An elliptical silicon nanowire is modelled with parabolic valleys, hard walls and no electric field inside. Valleys A and C share $m_y$, but $m_z$ is $0.918\,m_0$ in A and $0.194\,m_0$ in C. The black curves give the lowest energy of motion along $y$ at each height $z$; the coloured levels come from the full two-dimensional calculation.

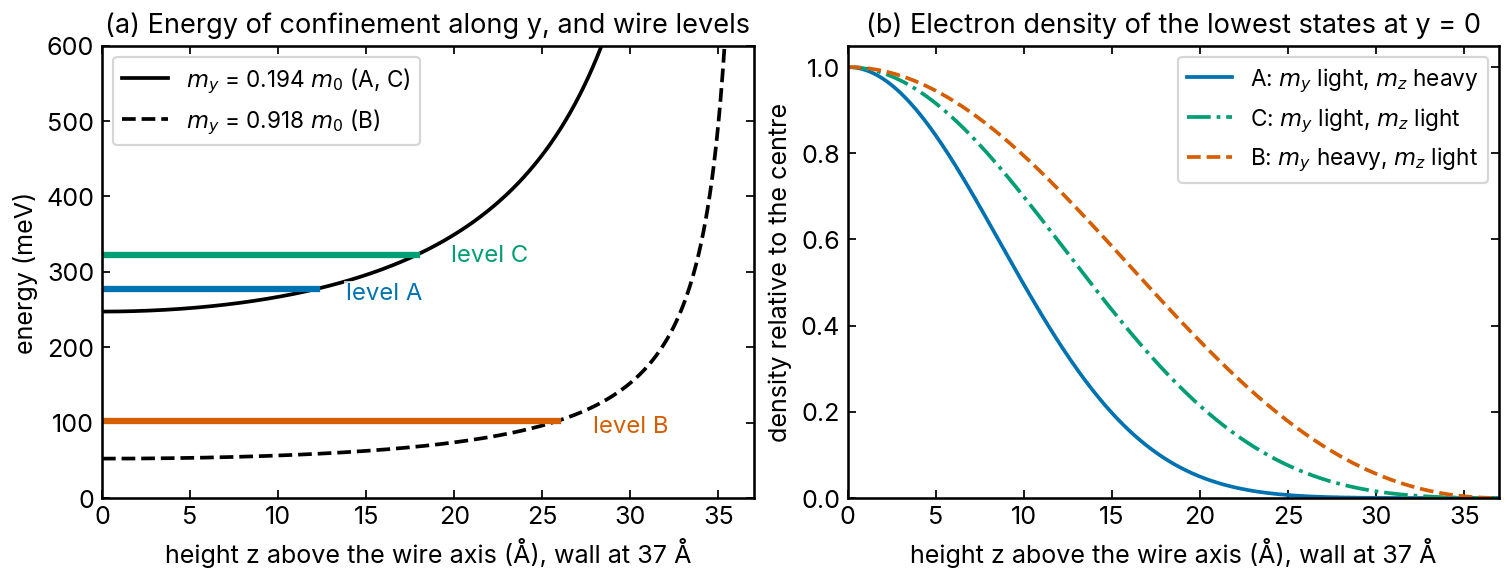

**Exercise.** Is the motion along $z$ in A and C closer to that in a flat box or on a spring? Test your answer with one ratio from each panel.

**Solution.** In (a), measure from the bottom of the solid curve, about 247 meV. A lies about 30 meV above it and C about 75 meV, a ratio of 2.5. Box energies scale as $1/m_z$, giving $0.918/0.194=4.7$; spring energies scale as $1/\sqrt{m_z}$, giving 2.2.

In (b), the density halves near 10 Å for A and 14 Å for C, a ratio of 1.4. A box gives 1, whatever the mass; a spring gives $4.73^{1/4}=1.5$.

Both ratios favour the spring. Its restoring force comes from kinetic energy: moving towards the tip squeezes the electron along $y$. The spring is imperfect, since the curve steepens faster than a parabola.

Level C lies above 0.3 eV, where the model no longer describes real silicon reliably.

Time and hardware: a run of the calculation behind this took 0.16 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
